Small-signal mobility with delayed carrier heating: limits and scaling

1. Model and response

Consider a spatially uniform, nondegenerate carrier gas. The mean energy per carrier is taken as (3/2)kT, with T the carrier temperature; drift kinetic energy is left out. Momentum relaxes instantaneously, so the drift speed is v = μ(T)E at each moment. The energy relaxation time τ_w is constant and the lattice temperature T_L is fixed. The symbol q is the magnitude of the carrier charge, and v and E are counted positive along the electric force. Energy balance then reads

(3/2)k dT/dt = qvE − (3/2)k(T − T_L)/τ_w.   (1)

Superimpose a small field δE exp(iωt) on a static field E. With μ′ = dμ/dT at the operating point, the linear parts of the velocity law and of (1) are

δv = μ δE + Eμ′ δT,
(1 + iωτ_w) δT = (2qτ_w/3k)(v δE + E δv).   (2)

Insert the second line into the first and use v = μE. With

Ω = ωτ_w,  s = (2qτ_w E²/3k) μ′,   (3)

this gives δv = μ δE + s(μ δE + δv)/(1 + iΩ), and therefore

dv/dE = μM,  M = (1 + iΩ + s)/(1 + iΩ − s).   (4)

The two appearances of s have different origins. The one in the numerator comes from v δE, the extra heating by the changed field. The one in the denominator comes from E δv, the feedback of the changed velocity on the heating.

2. Dimensional analysis

The linear problem contains seven quantities: dv/dE, μ, μ′, E, q/k, τ_w and ω. Their dimensions are built from length, time, voltage and temperature. The exponents of μ, μ′, q/k and τ_w in these four dimensions form a matrix of determinant −2, so the four quantities are dimensionally independent. Three dimensionless groups remain, and they can be chosen as M, Ω and s. Dimensional analysis thus gives M = M(Ω, s); equation (4) supplies the function, and the energy (3/2)kT supplies the factor 2/3 in s.

To follow s as the field changes, a mobility law is needed. Take

μ(T) = μ_L (T/T_L)^(−p),  p > 0,   (5)

and define

θ = T/T_L,  ε = E/E_c,  E_c = [3kT_L/(2qτ_wμ_L)]^(1/2).   (6)

The static form of (1) becomes

(θ − 1)θ^p = ε².   (7)

The left side increases with θ for θ ≥ 1, so each field has one carrier temperature. From (3), (5) and (7),

s = −a,  a = p(θ − 1)/θ.   (8)

Thus a rises steadily from 0 towards p as the field grows. The nonlinear problem has three control parameters: ε for heating, Ω for delay and p for the steepness of the mobility law.

3. Small and large s

For |s| ≪ 1 at fixed Ω, expansion of (4) gives

M = 1 + 2s/(1 + iΩ) + 2s²/(1 + iΩ)² + …   (9)

The leading coefficient is 2 because extra heating and velocity feedback contribute equally at first order. For s = −a with a ≫ 1 + |Ω|,

M = −1 + 2(1 + iΩ)/a + …   (10)

By (8), this second regime requires p ≫ 1 + |Ω|.

At zero frequency M = (1 + s)/(1 − s). For s < 0 the denominator is positive, so static negative differential mobility requires s < −1. The crossover s = −1 is the point at which v(E) has zero slope.

The positive side has a different boundary. If the field is held fixed, setting δE = 0 in the time-dependent form of (2) gives

dδT/dt = −(1 − s) δT/τ_w.   (11)

The steady state is stable for s < 1 and unstable for s > 1. As s approaches 1 from below, the static ratio M = 2/(1 − s) − 1 diverges. The negative ratio found from (4) for s > 1 therefore belongs to an unstable steady state at fixed field.

If the velocity is held fixed instead, δv = 0 gives δE = −Eμ′δT/μ, and the decay rate becomes (1 + s)/τ_w. The threshold s = −1 is then a stability boundary for uniform perturbations at prescribed velocity.

4. Weak and strong heating

Weak heating means ε ≪ 1 at fixed p. Iteration of (7) gives

θ = 1 + ε² − pε⁴ + …,
a = pε² − p(p + 1)ε⁴ + …   (12)

The ratio μ/μ_L is 1 − pε² to first order in ε². Multiplication by (9) yields

(dv/dE)/μ_L = 1 − pε² − 2pε²/(1 + iΩ) + …   (13)

The static reduction is 3pε², while for Ω → ∞ it is pε². The factor 3 agrees with direct differentiation of the static law v = μ_L(E − pE³/E_c²).

For strong heating, define X = ε^(2/(p+1)) and let X ≫ 1 at fixed p. Equation (7) is θ^(p+1)(1 − 1/θ) = X^(p+1), so

θ = X + 1/(p + 1) + …,
a = p − p/X + …   (14)

Since v/(μ_LE_c) = εθ^(−p), the static velocity is

v/(μ_LE_c) = ε^((1−p)/(1+p)) − p/[(p + 1)ε] + …   (15)

Its slope is

(dv/dE)/μ_L = [(1 − p)/(1 + p)]ε^(−2p/(1+p)) + p/[(p + 1)ε²] + …   (16)

For p < 1 the velocity grows as a power of the field. For p = 1 the first term of (16) vanishes, the velocity approaches μ_LE_c, and the slope falls as 1/(2ε²). For p > 1 the leading slope is negative.

The weak and strong leading forms of the temperature rise, ε² and ε^(2/(p+1)), meet at ε = 1 for every p > 0. Thus E_c is the crossover field for heating. It is distinct from the threshold for negative differential mobility.

Equation (14) also gives the cold-lattice limit. Write μ = KT^(−p) and keep K, p, τ_w and E fixed while T_L changes. Then

T = [2qτ_wKE²/(3k)]^(1/(p+1)) + T_L/(p + 1) + …   (17)

The leading carrier temperature is independent of T_L. The crossover field varies as E_c ∝ T_L^((p+1)/2), so cooling the lattice moves a fixed field towards the strong-heating regime.

5. Steepness of the mobility law

For p → 0 at fixed ε, equation (7) gives θ = 1 + ε² − pε² ln(1 + ε²) + …, and hence

a = pε²/(1 + ε²) − p²ε² ln(1 + ε²)/(1 + ε²)² + …   (18)

The modulation of M vanishes linearly with p, even when the carriers are hot.

For p → ∞, keep pε² fixed and set w = p(θ − 1). At leading order (7) becomes w exp(w) = pε². Its positive solution is w₀ = W₀(pε²), where W₀ is the principal Lambert function. The next term in ln(1 + w/p) changes w by w₀³/[2p(1 + w₀)]. Together with a = w/(1 + w/p) this gives

a = w₀ − w₀²(w₀ + 2)/[2p(1 + w₀)] + …   (19)

The threshold a = 1 can be found without expansion. It exists for p > 1 and lies at

θ_th = p/(p − 1),
ε_th² = p^p/(p − 1)^(p+1).   (20)

The static velocity at this point is a maximum:

v_max = μ_LE_c [(p − 1)^(p−1)/p^p]^(1/2).   (21)

With η = p − 1, the two ends of the threshold curve are

ε_th = (1/η)[1 + (η/2)(1 − ln η) + …]  for η → 0⁺,
ε_th² = (e/p)[1 + 3/(2p) + …]  for p → ∞,   (22)

where e is the base of natural logarithms. The threshold field goes to infinity as p approaches 1 from above, and it falls below the heating crossover E_c when p is large enough.

6. Slow and fast modulation

For the law (5), write M = 1 − 2a/(1 + a + iΩ). Its real and imaginary parts are

Re M = (1 − a² + Ω²)/[(1 + a)² + Ω²],
Im M = 2aΩ/[(1 + a)² + Ω²].   (23)

With the convention exp(iωt), positive Im M means that the velocity perturbation has a component leading the field by a quarter period. The two frequency limits at fixed a are

M = (1 − a)/(1 + a) + 2iaΩ/(1 + a)² + 2aΩ²/(1 + a)³ + …  for Ω → 0,
M = 1 + 2ia/Ω − 2a(1 + a)/Ω² + …  for Ω → ∞.   (24)

The leading imaginary parts meet at Ω = 1 + a. This is also the maximum of Im M, whose value there is a/(1 + a). Velocity feedback therefore shifts the crossover from 1/τ_w to (1 + a)/τ_w.

The same rate appears in time. After a small field step δE at t = 0,

δv(t) = μδE {1 − [2a/(1 + a)][1 − exp(−(1 + a)t/τ_w)]}.   (25)

The initial response is μδE because the temperature has not yet changed. The final response is the static one.

If a > 1, Re M is negative for

0 ≤ Ω < (a² − 1)^(1/2).   (26)

The upper limit is a second frequency crossover. It tends to zero at the static threshold, whereas the crossover Ω = 1 + a tends to 2.

7. Short and long energy relaxation time

The time τ_w enters twice: ε² and Ω are both proportional to it. For τ_w → 0 at fixed E and ω, (13) gives dv/dE = μ_L(1 − 3pε²) to first order in τ_w. The frequency term enters at second order, because it multiplies ε² by Ω.

For τ_w → ∞ the order of limits matters. Taking ω → 0 first gives M → (1 − p)/(1 + p). Holding ω > 0 fixed gives Ω → ∞ and M → 1. The product ωτ_w selects between these results.

The sensitivity of the static parameter follows from differentiating (7) and (8) at fixed E:

d ln a/d ln τ_w = 1/[θ(1 + a)].   (27)

This tends to 1 for weak heating and to zero for strong heating. At strong heating a thus approaches p and loses its dependence on τ_w, while the angular frequency (1 + a)/τ_w retains its inverse dependence.

8. Numbers for a strongly heated model at low temperature

Take a model doped semiconductor of silicon's kind with its lattice at 77 K. Its assumed parameters are μ_L = 10000 cm²/(V s), τ_w = 0.5 ps and p = 1.5. The following values belong to this model. Equation (6) gives

E_c = 1410 V/cm.

At a weak field of 100 V/cm, ε² = 0.00502. The first-order static reduction 3pε² is 0.0226; solution of (7) followed by (4) gives 0.0221. In the high-frequency limit the corresponding reductions are 0.00754 and 0.00743.

At a strong field of 10000 V/cm, ε = 7.09 and X = 4.79. The two-term form (14) gives θ = 5.19, and solution of (7) gives θ = 5.22. The threshold (20) lies at 4550 V/cm and T = 231 K, with v_max = 87.5 km/s. The chosen strong field exceeds this threshold.

To separate the effect of p from that of the field, keep E, μ_L and τ_w fixed and compare two further assumed exponents, 0.5 and 1:

p | T (K) | s | v (km/s) | static dv/dE (cm²/(V s))
0.5 | 1100 | −0.465 | 265 | 966
1 | 586 | −0.869 | 131 | 92.5
1.5 | 402 | −1.21 | 83.9 | −80.6

The last row has s < −1 and a negative static slope. For this case Re M changes sign at ω/(2π) = 218 GHz. Its imaginary part peaks at 704 GHz with the value 0.548. As ω → ∞, the differential mobility approaches the positive value μ = 839 cm²/(V s).

Re M rises from a small negative value through zero towards 1, and Im M reaches its maximum only at a higher frequency than this sign change. The curves show (23) against the modulation frequency for p = 1.5, with E = 10000 V/cm, T_L = 77 K, μ_L = 10000 cm²/(V s) and τ_w = 0.5 ps held fixed.

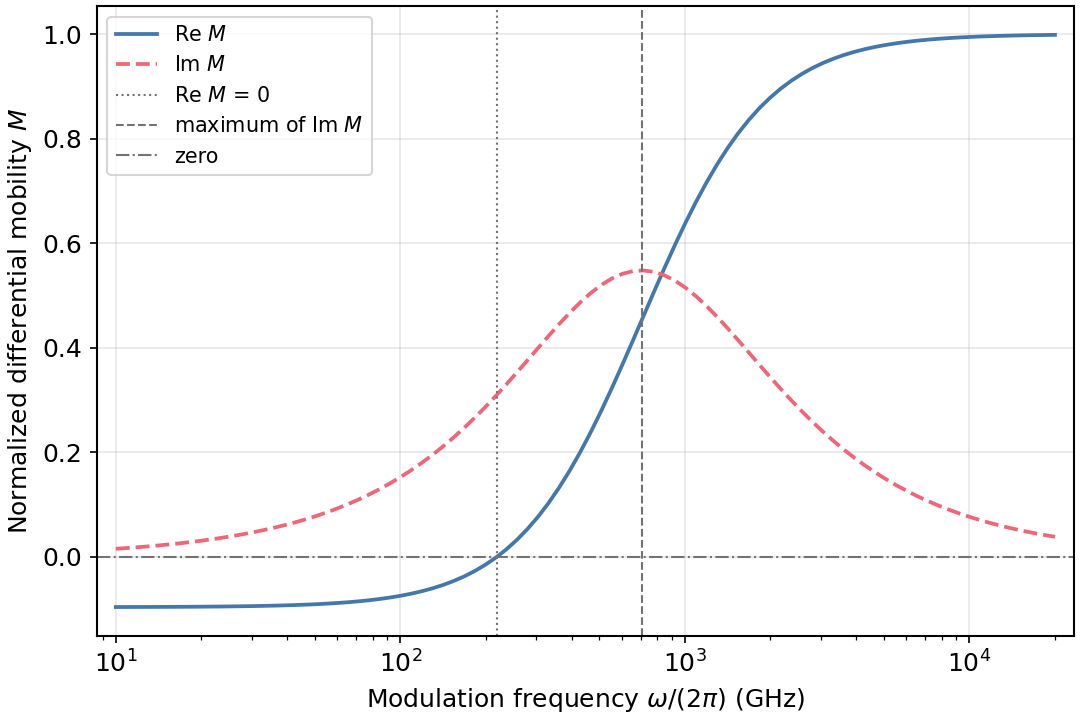

The logarithmic sensitivity (27) is 0.0866. To first order, a fractional change in τ_w changes a by this fraction of the original fractional change.

9. The time step as another scale

A transient simulation adds the step Δt and the group h = Δt/τ_w. Backward Euler applied to (1), with v evaluated at the new time, replaces iΩ in (4) by

Z = [1 − exp(−iΩh)]/h = iΩ + Ω²h/2 + …   (28)

Since dM/dZ = 2a/(1 + a + Z)², the leading error at fixed Ω and a is

M_h − M = aΩ²h/(1 + a + iΩ)² + …   (29)

At Ω = 1 + a this becomes −iah/2. The time step lowers the imaginary response by the fraction h(1 + a)/2 to first order. Resolution at this crossover therefore requires h(1 + a) ≪ 1; a small h alone does not ensure it when a is large.

For Δt = 0.05 ps in the strong-field model with p = 1.5, the first-order change of Im M is −0.0606. Direct use of Z in (4) gives −0.0575.

Forward Euler at fixed field multiplies a small temperature perturbation by 1 − (1 + a)h in each step. Its magnitude is below 1 when

0 < Δt < 2τ_w/(1 + a).   (30)

For the same strong-field state the upper limit is 0.452 ps. The physical relaxation rate, the peak of the out-of-phase response and this numerical stability limit all contain the same factor 1 + a.